# Subcooling that balances the heat leak of a loop heat pipe

**Student:** A loop heat pipe carries heat as vapour from an evaporator to a condenser, and liquid comes back through a compensation chamber. Why must that liquid come back colder than the chamber?

**Lecturer:** Because the wick separates the hot vapour side from the chamber, and heat leaks through it. In steady state something has to absorb the leak. If the chamber exchanges heat with nothing else, the returning liquid does it by warming up. The claim to be derived is

$$\Delta T_{\rm sub}=\frac{G_w\,T\,\Delta p_{\rm ext}}{\rho_v\,c_p\,Q}.$$

Here $\Delta T_{\rm sub}$ is the chamber temperature minus the temperature of the liquid entering it. $G_w$ is the heat per unit time that the wick delivers to the chamber, divided by the temperature difference across the wick. $\Delta p_{\rm ext}$ is the pressure drop around the loop outside the wick, $\rho_v$ the vapour density, $c_p$ the specific heat of the liquid, and $Q$ the latent heat load. $T$ is the absolute temperature of the vapour leaving the wick.

**Student:** I see no latent heat in it, although the loop runs on evaporation. I'd like the premises before I believe that.

**Lecturer:** Here they are.

1. The loop is steady, with the same mass flow $\dot m$ through every cross-section. Kinetic and potential energies are left out of the energy balances.
2. The chamber holds liquid and vapour of the pure fluid in equilibrium, at one temperature $T_c$ and pressure $p_c$. The liquid core inside the wick belongs to the chamber and shares its temperature.
3. Vapour leaves the outer face of the wick saturated, at $T_v$ and $p_v$. The curvature of the menisci is taken not to shift the saturation curve.
4. The wick is full of liquid and does not boil inside. Liquid enthalpy depends on temperature alone, with constant $c_p$.
5. The chamber exchanges heat with the wick alone; its casing is insulated.
6. The vapour is much less dense than the liquid, $\rho_v\ll\rho_l$, and $\Delta p_{\rm ext}$ is small enough for the saturation curve to be replaced by its tangent.

## Which pressure drop counts

**Student:** The wick has fine pores, so it has a pressure drop of its own. Why is that one left out?

**Lecturer:** Follow the fluid from the outer face of the wick, the long way round. It passes the vapour grooves, the vapour line, the condenser and the liquid line, and arrives in the chamber. Adding up the drops, with any hydrostatic head included, gives

$$p_v-p_c=\Delta p_{\rm ext}.$$

Now go the short way, through the wick. Liquid starts at $p_c$, loses $\Delta p_w$ by friction, and reaches the menisci at $p_c-\Delta p_w$. The vapour on the other side of the menisci is at $p_v$. The capillary pressure difference is therefore

$$\Delta p_{\rm cap}=p_v-(p_c-\Delta p_w)=\Delta p_{\rm ext}+\Delta p_w .$$

The drop in the wick adds to what the menisci must hold. It does not enter $p_v-p_c$, the difference between the two vapour pressures.

**Student:** And by premises 2 and 3 the two vapour pressures fix the two temperatures.

**Lecturer:** Yes. Both states lie on the saturation curve, so we need its slope.

## From pressure to temperature

**Lecturer:** Along the curve the specific Gibbs energies of liquid and vapour are equal, and so are their changes. With $dg=-s\,dT+v\,dp$ for each phase,

$$-s_l\,dT+v_l\,dp=-s_v\,dT+v_v\,dp .$$

Collecting terms gives $(v_v-v_l)\,dp=(s_v-s_l)\,dT$. The entropy difference is $\ell/T$, where $\ell$ is the latent heat per unit mass, and the specific volumes are inverse densities. Hence

$$\frac{dT}{dp}=\frac{T}{\ell}\left(\frac1{\rho_v}-\frac1{\rho_l}\right)=\frac{T}{\rho_v\ell}\left(1-\frac{\rho_v}{\rho_l}\right).$$

Premise 6 lets us drop the ratio of densities and use the slope at the vapour state, where $T=T_v$. Writing $\theta$ for the temperature difference across the wick,

$$\theta=T_v-T_c=\frac{T\,\Delta p_{\rm ext}}{\rho_v\,\ell}.$$

**Student:** You replaced a curve by its tangent. What does that cost?

**Lecturer:** Let's work it out for an ideal vapour with constant $\ell$, still without the liquid volume. If $m$ is the mass of a molecule, then $\rho_v=mp/(k_BT)$, and the slope becomes

$$\frac{dp}{dT}=\frac{\rho_v\ell}{T}=\frac{\Lambda\,p}{T^2},\qquad \Lambda=\frac{m\ell}{k_B}.$$

Separating the variables and integrating from the chamber to the vapour side,

$$\ln\frac{p_v}{p_c}=\Lambda\left(\frac1{T_c}-\frac1{T_v}\right).$$

Set $x=\Delta p_{\rm ext}/p_v$ and $a=T_v/\Lambda$. Since $p_c=p_v(1-x)$, the left side is $-\ln(1-x)$. Solving for $T_c$ and subtracting from $T_v$,

$$\theta=T_v\,\frac{-a\ln(1-x)}{1-a\ln(1-x)} .$$

Now insert $-\ln(1-x)=x+x^2/2+\dots$ and keep terms up to $x^2$:

$$\theta=T_v\,a\,x\left[1+\left(\tfrac12-a\right)x+\dots\right].$$

The factor in front is the tangent result, because $T_v a x=T_v\cdot k_BT_v\Delta p_{\rm ext}/(m\ell p_v)=T_v\Delta p_{\rm ext}/(\rho_v\ell)$. The relative correction is $(\tfrac12-a)x$ to leading order, so it vanishes in proportion to the pressure drop.

## What the wick delivers

**Student:** Then the leak is $G_w\theta$ by definition. But liquid flows through the wick from the chamber to the hot face, against the leak. Can I use the conductance of the wick at rest?

**Lecturer:** Let's solve the wick with flow and see. Take a sleeve of length $L$, inner radius $r_i$ and outer radius $r_o$, with effective conductivity $k$ when full of liquid. Let the flow be radial and uniform along the length, with liquid and solid at the same local temperature $T(r)$ and no heat passing through the ends.

Define $C=\dot m c_p$ and $K=2\pi kL$. Liquid carries enthalpy outwards at the rate $CT$, up to a constant. Conduction carries heat outwards at the rate $-KrT'$. Their sum cannot depend on $r$:

$$\frac{d}{dr}\left(CT-KrT'\right)=0 .$$

Try $T=r^n$. The condition becomes $Cn\,r^{n-1}=Kn^2r^{n-1}$, so $n=C/K$, and a constant is the other solution. Fitting $T(r_i)=T_c$ and $T(r_o)=T_v$ gives

$$T(r)=T_c+\theta\,\frac{(r/r_i)^n-1}{(r_o/r_i)^n-1}.$$

**Student:** And the leak is the conduction into the chamber at the inner face.

**Lecturer:** It is, counted positive inwards:

$$\dot Q_{\rm leak}=K r_i T'(r_i)=\frac{Kn\,\theta}{(r_o/r_i)^n-1}=\frac{C\,\theta}{e^{\beta}-1}.$$

In the last step I used $Kn=C$ and wrote the power as an exponential, with

$$\beta=n\ln\frac{r_o}{r_i}=\frac{\dot m c_p}{G_0},\qquad G_0=\frac{2\pi kL}{\ln(r_o/r_i)} .$$

$G_0$ is the conductance of the wick at rest. Dividing the leak by $\theta$ gives the conductance we need:

$$G_w=\frac{\dot m c_p}{e^{\beta}-1}=G_0\,\frac{\beta}{e^{\beta}-1}.$$

For $\beta\to0$ the last fraction tends to 1, and $G_w$ tends to $G_0$. For every positive $\beta$ we have $e^\beta-1>\beta$, so $G_w<G_0$. The flow pushes part of the leak back.

**Student:** So $G_w$ in your formula belongs to a given mass flow.

**Lecturer:** Yes. It is defined by the heat that reaches the chamber at the operating point, and the balance needs that heat.

## The balance of the chamber

**Lecturer:** Draw a boundary around the chamber and its liquid core. Liquid enters at $T_c-\Delta T_{\rm sub}$ and leaves into the wick at $T_c$. The leak enters through the inner face of the wick. Steady energy conservation reads

$$\dot m\,c_p\,(T_c-\Delta T_{\rm sub})+\dot Q_{\rm leak}=\dot m\,c_p\,T_c ,$$

where the common constant in the liquid enthalpy has cancelled because inflow and outflow are equal. Therefore

$$\dot m\,c_p\,\Delta T_{\rm sub}=G_w\,\theta .$$

**Student:** I object. The leak may evaporate liquid inside the core, and that vapour may condense on the cold liquid coming in. Shouldn't a latent heat appear?

**Lecturer:** Both processes take place inside the boundary. In steady state the amounts of liquid and vapour in the chamber stay constant, so as much condenses as evaporates. The latent heat absorbed in one place is released in another, and the sum is zero. What crosses the boundary is liquid in, liquid out, and the leak.

**Student:** And if the liquid arrives less cold than this?

**Lecturer:** Then with the chamber still at $T_c$, the leak exceeds what the liquid can absorb. The difference is a net heating of the chamber, and the state is not steady. If the liquid arrives colder, the chamber is cooled on balance. The equality is the condition for holding $T_c$.

## Where the latent heat goes

**Lecturer:** The latent load is the heat taken up by evaporation at the outer face:

$$Q=\dot m\,\ell,\qquad \dot m=\frac{Q}{\ell}.$$

Put this and the expression for $\theta$ into the balance:

$$\Delta T_{\rm sub}=\frac{G_w\,\theta}{\dot m\,c_p}
=G_w\cdot\frac{T\,\Delta p_{\rm ext}}{\rho_v\,\ell}\cdot\frac{\ell}{Q\,c_p}
=\frac{G_w\,T\,\Delta p_{\rm ext}}{\rho_v\,c_p\,Q}.$$

At given $G_w$ the latent heat cancels. A larger $\ell$ makes the saturation curve steeper in pressure, which lowers the temperature difference across the wick. It also lowers the mass flow that absorbs the leak, by the same factor.

**Student:** But $G_w$ contains $\dot m$, and $\dot m$ contains $\ell$.

**Lecturer:** Correct, so the cancellation holds at given $G_w$. If $G_0$ is given instead, insert $G_w=\dot m c_p/(e^\beta-1)$ into the balance and get the equivalent form

$$\Delta T_{\rm sub}=\frac{\theta}{e^{\beta}-1},\qquad \beta=\frac{Q\,c_p}{\ell\,G_0}.$$

There $\ell$ remains, in $\theta$ and in $\beta$.

**Student:** Is $Q$ the power of the heater?

**Lecturer:** Not quite. Let the heater deliver its power $Q_h$ to the outer face of the wick. Part of it evaporates liquid, and the rest is conducted into the wick. From the temperature profile, the second part is

$$K r_o T'(r_o)=\frac{C\,\theta\,e^\beta}{e^\beta-1}=C\,\theta+\frac{C\,\theta}{e^\beta-1}=\dot m c_p\,(\theta+\Delta T_{\rm sub}).$$

Hence

$$Q_h=Q+\dot m\,c_p\,(\theta+\Delta T_{\rm sub}).$$

The same line follows from a boundary around evaporator and chamber together. Liquid enters it at $T_v-\theta-\Delta T_{\rm sub}$, has to be warmed to $T_v$, and then evaporates. The two routes agree, which checks the wick solution against the overall balance.

## What happens when the load changes

**Student:** Your formula has $Q$ in the denominator. Does a larger load then need less subcooling?

**Lecturer:** That depends on how the pressure drop follows the load. Hold $T$, $\rho_v$, $c_p$, $\ell$ and $G_0$ fixed, so that $\beta$ is proportional to $Q$. Consider three laws.

*Constant drop.* If $\Delta p_{\rm ext}$ is a hydrostatic head independent of $Q$, then $\theta$ is constant and $\Delta T_{\rm sub}\propto 1/(e^\beta-1)$. This falls as the load rises.

*Linear drop.* If $\Delta p_{\rm ext}\propto Q$, then $\Delta T_{\rm sub}\propto\beta/(e^\beta-1)$. The sign of its derivative is that of $e^\beta-1-\beta e^\beta$. This expression is zero at $\beta=0$ and has the derivative $-\beta e^\beta$, so it is negative for every positive $\beta$. The subcooling falls again.

*Quadratic drop.* If $\Delta p_{\rm ext}\propto Q^2$, then $\Delta T_{\rm sub}\propto\beta^2/(e^\beta-1)$. The sign of the derivative is now that of

$$2(e^\beta-1)-\beta e^\beta .$$

**Student:** That one starts at zero too. Its derivative is $(1-\beta)e^\beta$, so it first rises and then falls.

**Lecturer:** And it falls without bound, so it has one positive zero, at $\beta=$ 1.594. Below that value a larger load needs more subcooling; above it, less. The factor $1/Q$ alone does not settle the matter.

The comparison of the three pressure-drop laws is plotted here as subcooling against $\beta$, with $T$, $\rho_v$, $c_p$, $\ell$ and $G_0$ held fixed and each curve divided by its own value at $\beta=1$. For the constant and the linear drop the subcooling falls throughout, while for the quadratic drop it rises to a maximum at $\beta=$ 1.594 and then falls.

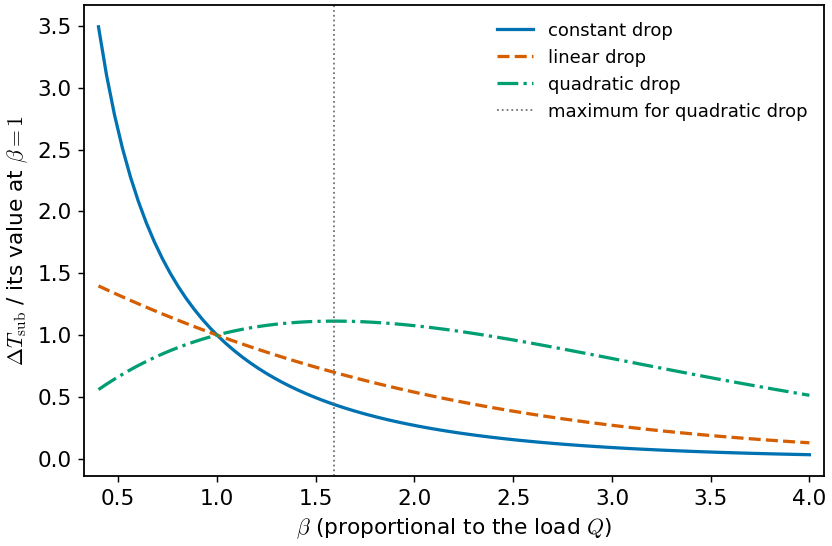

## A loop at a given load

**Student:** Let me see numbers for an acetone loop with a titanium wick.

**Lecturer:** We take a model loop of that kind, with vapour at 320 K and a latent load of 80 W. The mass of an acetone molecule, C₃H₆O, is 58.08 amu. The other data are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| vapour pressure $p_v$ | 70 kPa |
| external pressure drop $\Delta p_{\rm ext}$ | 2 kPa |
| latent heat $\ell$ | 500 kJ/kg |
| specific heat of the liquid $c_p$ | 2200 J/(kg K) |
| density of the liquid $\rho_l$ | 750 kg/m³ |
| conductivity of the filled wick $k$ | 2 W/(m K) |
| inner radius of the wick $r_i$ | 5 mm |
| outer radius of the wick $r_o$ | 10 mm |
| length of the wick $L$ | 60 mm |

**Student:** I start with the vapour. Treated as ideal, it has the density $\rho_v=mp_v/(k_BT)=$ 1.53 kg/m³. The ratio $\rho_v/\rho_l$ that we dropped is 0.0020. The temperature difference across the wick is then $\theta=T\Delta p_{\rm ext}/(\rho_v\ell)=$ 0.838 K.

**Lecturer:** Now the wick.

**Student:** The mass flow is $Q/\ell=$ 0.160 g/s, so $\dot m c_p=$ 0.352 W/K. At rest the wick conducts $G_0=$ 1.09 W/K. This gives $\beta=$ 0.324, and with the flow $G_w=$ 0.921 W/K. The leak is $G_w\theta=$ 0.772 W.

**Lecturer:** And the subcooling?

**Student:** The formula gives

$$\Delta T_{\rm sub}=\frac{G_wT\Delta p_{\rm ext}}{\rho_vc_pQ},$$

which is 2.19 K. With $G_0$ in place of $G_w$ I would have found 2.59 K, so the flow through the wick matters at this load.

**Lecturer:** Check the tangent too.

**Student:** The integrated saturation curve gives $\theta=$ 0.848 K and a subcooling of 2.22 K. That is 1.2 percent more than the tangent result. The heater has to supply $Q_h=$ 81.07 W.

**Lecturer:** So in this model the chamber sits at 319.16 K, and the liquid must enter it at 316.97 K. Warming by 2.19 K, it absorbs the whole leak.